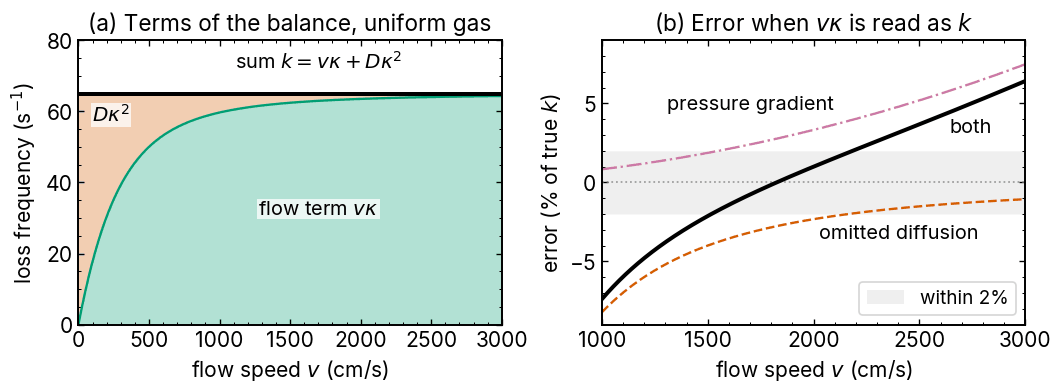

**Exercise**

Hydrogen atoms, dilute in H₂ at 1.0 Torr and 300 K, flow down a tube of radius 1.0 cm and are lost with frequency $k$. Their density falls as $e^{-\kappa z}$ along the tube. The curves are calculated for a lining with $k=65$ s⁻¹, taking a uniform flow speed $v$ over the section and a diffusion coefficient $D=1500$ cm²/s. The pressure-gradient error arises because the gas accelerates downstream, which adds $dv/dz\propto v^2$ to the apparent loss frequency.

You want to compare this lining, A, with a lining B whose $k$ is expected to be near 98 s⁻¹. Both runs must use the same flow speed, tube and gas conditions, and you will report $v\kappa$ as $k$ without correction.

1. Which speed do you set so that both results are within 2%?
2. How large a ratio of loss frequencies could a single speed serve at this tolerance?

**Solution**

*Transferring the curves to B.* The balance $k=v\kappa+D\kappa^2$ gives the fraction lost by omitting diffusion:

$$\frac{D\kappa^2}{k}=\frac{\left(\sqrt{w^2+4D}-w\right)^2}{4D},\qquad w=\frac{v}{\sqrt{k}}.$$

The pressure-gradient error is proportional to $v^2/k=w^2$. Both errors therefore depend on $v$ and $k$ only through $w$. Panel (b) holds for B once its speed axis is stretched by $\sqrt{98/65}=1.23$.

*1. Choosing the speed.* The black curve enters the grey band near 1500 cm/s and leaves it near 2200 cm/s. For B these limits become about 1850 and 2700 cm/s. The common window is 1850 to 2200 cm/s, so **set about 2000 cm/s**.

To check, read the black curve at 2000 cm/s for A and at $2000/1.23\approx1630$ cm/s for B. The errors have opposite signs and similar sizes. Their vertical separation is, closely, the percentage by which the ratio $k_B/k_A$ will come out too low: each result meets the tolerance, but the comparison carries both errors.

*2. The range of one setting.* The windows just touch when the stretch equals the ratio of the band limits, so

$$\frac{k_{\max}}{k_{\min}}\approx\left(\frac{2200}{1500}\right)^2\approx2.$$

One speed covers about a factor of two in $k$, with no margin left at the extremes.

*How firm is the setting?* It relies on cancellation, and both $D$ and the gas viscosity are rough values. For B, read the coloured curves at 1630 cm/s: about $-3.4\%$ from diffusion and $+2.2\%$ from the pressure gradient. If $D$ were 20% larger, the diffusion error would grow to about $-4.1\%$, leaving a total near $-1.9\%$. The choice survives, barely; a speed towards the upper end of the common window would give B more room at A's expense.